The Weibull law as the limit of many weak links

A system consists of N cells and fails when its first cell fails. The cell lifetimes T₁, T₂, … are positive, independent random variables with one common distribution F(t) = P(Tᵢ ≤ t). The system lifetime T is the smallest of the N lifetimes, and its distribution is written F_N(t). A Weibull law with slope b > 0 and scale η > 0 is the distribution 1 − exp[−(t/η)^b] for t ≥ 0. Logarithms are natural, and f ~ g means that f/g tends to 1 in the limit stated. At each "Predict", write down your answer before reading on.

Problem 1. The first failure

Find F_N. Then find how the cumulative hazard H = −ln(1 − F_N) and the ordinate W = ln H depend on N at times where 0 < F < 1.

Solution. Survival of the system past t means survival of every cell past t. The cells are independent, so their survival probabilities multiply:

1 − F_N(t) = [1 − F(t)]^N,  H = −N ln[1 − F(t)].  (1)

Predict: does adding cells bend the plot of W against ln t, or does it shift the plot?

A further logarithm gives W = ln N + ln[−ln(1 − F)]. The curve rises by ln N and keeps its shape. For a Weibull law, W = b ln t − b ln η, a straight line of slope b that crosses zero at t = η.

A curved plot thus stays curved for every N, but a different part of it is brought to the level W = 0. At that level H = 1, and (1) gives F = 1 − e^(−1/N), which tends to zero as N grows. The next step is therefore to examine F where it is small.

Problem 2. Two cells with the same early tail

Cell A contains a whole number b of sites in a row across an insulator. Each site becomes a defect after an independent, exponentially distributed waiting time of mean c. The cell fails when all b sites are defects and form a conducting path. Cell B has F_B = (t/c)^b up to t = c and F_B = 1 afterwards. Find F_A and compare the two cells at small t.

Solution. Put u = t/c. One site has become a defect with probability 1 − e^(−u), and all b must have done so. Hence F_A = (1 − e^(−u))^b.

Predict: with which power of t does F_A begin?

Integrating 1 − v ≤ e^(−v) ≤ 1 from v = 0 to u gives u − u²/2 ≤ 1 − e^(−u) ≤ u. For 0 ≤ u ≤ 2 no member is negative, so we may raise each to the power b:

u^b (1 − u/2)^b ≤ F_A ≤ u^b.  (2)

After division by u^b, both bounds tend to 1 as u → 0. Both cells therefore satisfy

F(t) ~ (t/c)^b as t → 0 from above.  (3)

At later times they differ. With an assumed b = 3, a cell B has failed by t = c with probability 1, and a cell A with probability 0.253.

Problem 3. The limit of many cells

Let F be any distribution that obeys (3), with c > 0 and any real b > 0. Find a rescaling of T whose distribution has a limit as N → ∞, and find that limit.

Solution. The expected number of failed cells at time t is NF(t).

Predict: how must t shrink with N to keep this number of order one?

By (3) the number is asymptotically N(t/c)^b at small t, so t must shrink as cN^(−1/b). Define

X_N = N^(1/b) T/c.

Fix x > 0. The event X_N ≤ x is the event T ≤ τ, with τ = cxN^(−1/b). Write p = F(τ). Since N(τ/c)^b = x^b,

Np = x^b · F(τ)/(τ/c)^b.

As N → ∞, τ tends to zero and the last ratio tends to 1 by (3). Thus Np → x^b and p → 0.

Predict: what does the survival probability (1 − p)^N tend to?

Integrating 1 ≤ 1/(1 − v) ≤ 1/(1 − p) from v = 0 to p < 1 and multiplying by N gives

Np ≤ −N ln(1 − p) ≤ Np/(1 − p).  (4)

The middle member is H at time τ. Both outer members tend to x^b, so H does too. Since F_N = 1 − e^(−H),

P(X_N ≤ x) → 1 − exp(−x^b) as N → ∞, for every x > 0.  (5)

The rescaled first failure time converges in distribution to the Weibull law with slope b and unit scale. The premises were independence, a common distribution and the tail (3). The proof evaluated F at times that tend to zero, so two distributions obeying (3) with the same b and c give the same limit, however they differ at later times.

Problem 4. Quantiles and size

Let t_q be the earliest time at which F_N reaches a fixed value q, with 0 < q < 1. Find t_q for large N.

Predict: with b = 3, what does an eightfold increase in N do to t_q?

Solution. The limit in (5) is continuous and strictly increasing for x > 0, so the quantiles of X_N converge to its quantiles. Solving 1 − exp(−x^b) = q gives x = h^(1/b), where h = −ln(1 − q). Undoing the rescaling gives

t_q ~ η h^(1/b),  η = cN^(−1/b).  (6)

The scale η belongs to h = 1, that is, to q = 1 − 1/e. In the limit, multiplying N by a factor K multiplies every quantile by K^(−1/b). Eight times as many cells halve the lifetime for b = 3 and divide it by eight for b = 1.

Problem 5. The approach to the limit

For cells A and B at finite N, find the value x_N at which P(X_N ≤ x_N) = 1 − 1/e. Find the leading departure of x_N from 1 when b > 1.

Predict: do cells with the same limit approach it at the same rate?

Solution. By Problem 1 the cell failure probability at this point is p = 1 − e^(−1/N). Inverting F_A and F_B and multiplying t/c by N^(1/b) gives

cell A: x_N = −N^(1/b) ln(1 − p^(1/b)),
cell B: x_N = (Np)^(1/b).  (7)

The exponential series gives Np = 1 − 1/(2N) + …, so for cell B we have x_N − 1 ~ −1/(2bN). For cell A, the series −ln(1 − z) = z + z²/2 + … with z = p^(1/b) gives

x_N = (Np)^(1/b) [1 + p^(1/b)/2 + …].

For b > 1 the term in p^(1/b) decays more slowly than 1/N, so x_N − 1 ~ N^(−1/b)/2. With b = 3, the formulas (7) give these values of x_N:

N = 10: cell A 1.313814, cell B 0.983608
N = 1000: cell A 1.053420, cell B 0.999833
N = 100000: cell A 1.010928, cell B 0.999998

Both sequences tend to 1, cell A more slowly and from above. The leading term of F fixes the limit, while the rest of F affects how large N must be to come within a given distance of it.

The plot below shows W against the rescaled time x = N^(1/b) t/c on a logarithmic axis, for a single cell A and for systems of 10, 1000 and 100000 such cells, all with b = 3. As N grows, the bend moves to larger x and the curves approach the straight Weibull line W = b ln x from below. Each curve crosses the level W = 0 at its x_N, which moves down toward 1.

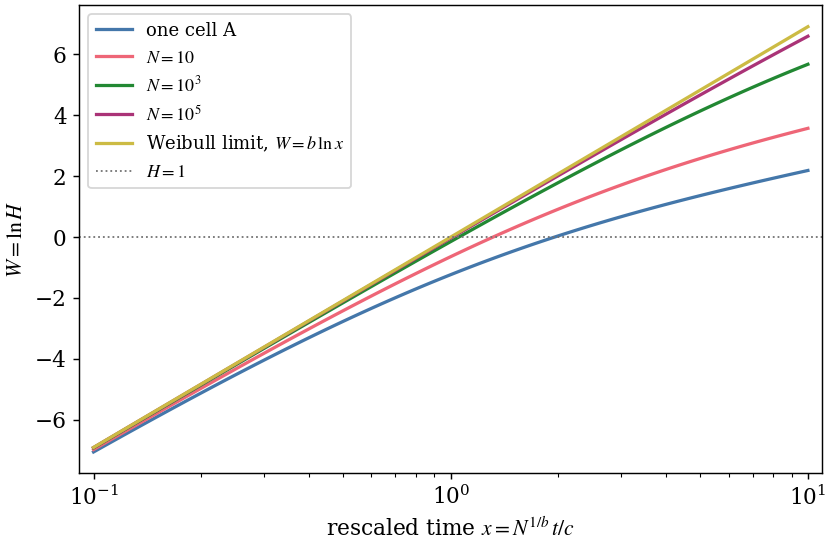

Problem 6. A copper line dielectric as a chain of segments

Two parallel copper lines of length L face each other across a dielectric at a constant voltage difference V. Divide the dielectric into N = L/ℓ facing segments of length ℓ. The pair of lines fails when its first segment does.

Take the following model. The segments are independent cells of type A with the same b. A segment has spacing s = rs₀, where s₀ is the nominal spacing, and field V/s. Its mean waiting time is assumed to vary as the field to the power −m, with m > 0 and mb ≠ 1:

c = c₀ r^m,  c₀ = c_ref (V_ref/V)^m.  (8)

Here c_ref is the mean waiting time at spacing s₀ and reference voltage V_ref. The ratios r are independent from segment to segment and uniformly distributed between 1 − δ and 1 + δ, with 0 < δ < 1. Probabilities refer to a population of line pairs, each with its own spacings. Find the limiting law of the lifetime.

Predict: does the scatter in spacing change the slope, the scale, or both?

Solution. The common distribution F of a segment is F_A averaged over r; write this average as ⟨…⟩. The shortest mean waiting time is c_min = c₀(1 − δ)^m. For t ≤ 2c_min, (2) holds at every spacing, and its factor 1 − u/2 is at least 1 − t/(2c_min). Averaging gives

(t/c_e)^b [1 − t/(2c_min)]^b ≤ F(t) ≤ (t/c_e)^b,  (9)

where the effective time c_e is defined by c_e^(−b) = ⟨c^(−b)⟩. So F obeys (3) with the same b and with c_e in place of c. Put k = mb and integrate r^(−k) against the uniform density 1/(2δ):

M = ⟨r^(−k)⟩ = [(1 − δ)^(1−k) − (1 + δ)^(1−k)]/[2δ(k − 1)],
c_e = c₀ M^(−1/b).  (10)

By (5) the limiting law is Weibull with slope b, and by (6) the scale is η = c_e (ℓ/L)^(1/b). The function r^(−k) is strictly convex and ⟨r⟩ = 1, so Jensen's inequality gives M > 1. The scatter shortens the scale and leaves the limiting slope unchanged.

Problem 7. From a test line to a long line

Assume b = 3, m = 12, δ = 0.1, ℓ = 100 nm and c_ref = 10000 s at V_ref = 6 V. These parameters define a model dielectric, and the results are the model's. A test pair of length L_t = 1 mm is held at V_ref. A long pair of length L = 100 m operates at V = 1 V.

Use the limiting law to find the scale η_t of the test pair and the time at which a fraction q = 0.0001 of the long pairs has failed. Find the highest voltage at which that time is at least 10 years, with a year taken as 31557600 s.

Solution. Equation (10) gives M = 5.70, so the scatter divides the time scale by M^(1/b) = 1.79. The test pair has 10000 segments and c_e = 5600 s, which gives η_t = 260 s.

Predict: which of the three changes, in voltage, length and failed fraction, lengthen the projected time?

Apply (6), (8) and (10) to both pairs and divide. The factor M and the segment length cancel:

t_q = η_t (V_ref/V)^m (L_t/L)^(1/b) h^(1/b).  (11)

The lower voltage lengthens the time by the factor 2.18 × 10⁹. The greater length, with 1.00 × 10⁹ segments, shortens it by the factor 0.0215. Asking for the small fraction q shortens it by the factor 0.0464. The long pair has a scale of 386 years, and

t_q = 17.9 years.

This exceeds the required time t_req = 10 years. Since t_q varies as V^(−m), the highest allowed voltage is V(t_q/t_req)^(1/m) = 1.05 V.

Problem 8. The same lines at finite N

Bound the departure of both pairs from the limiting law, and decide whether the long pair meets the requirement at its finite N.

Solution. Put y = (t/η)^b = N(t/c_e)^b, the cumulative hazard of the limiting law. Insert (9) into (4) with p = F(t), using the fact that p/(1 − p) increases with p. For t ≤ 2c_min and y < N,

y [1 − t/(2c_min)]^b ≤ H ≤ y/(1 − y/N).  (12)

Predict: which pair has the tighter bounds, the test pair at η_t or the long pair at t_q?

For the test pair at η_t, y = 1 and t/c_min = 0.0920, so H lies between 0.868 and 1.0001. Solving (1) numerically for H = 1 with the averaged F gives 269 s, which is 3.6 percent above η_t. Inserting this time in place of η_t would raise the projection (11) by the same percentage.

For the long pair at the t_q of Problem 7, y = h and t/c_min = 9.20 × 10⁻⁵. The ratio H/h then lies below 1 by at most 1.38 × 10⁻⁴ and above 1 by at most 1.00 × 10⁻¹³, so its bounds are the tighter ones.

Finally, F_N = 1 − e^(−H) ≤ H. At 10 years and 1 V, the upper bound in (12) limits the failed fraction of the long pairs to 1.74 × 10⁻⁵. This is below the allowed 0.0001, so the model copper line dielectric meets the requirement at its finite number of segments.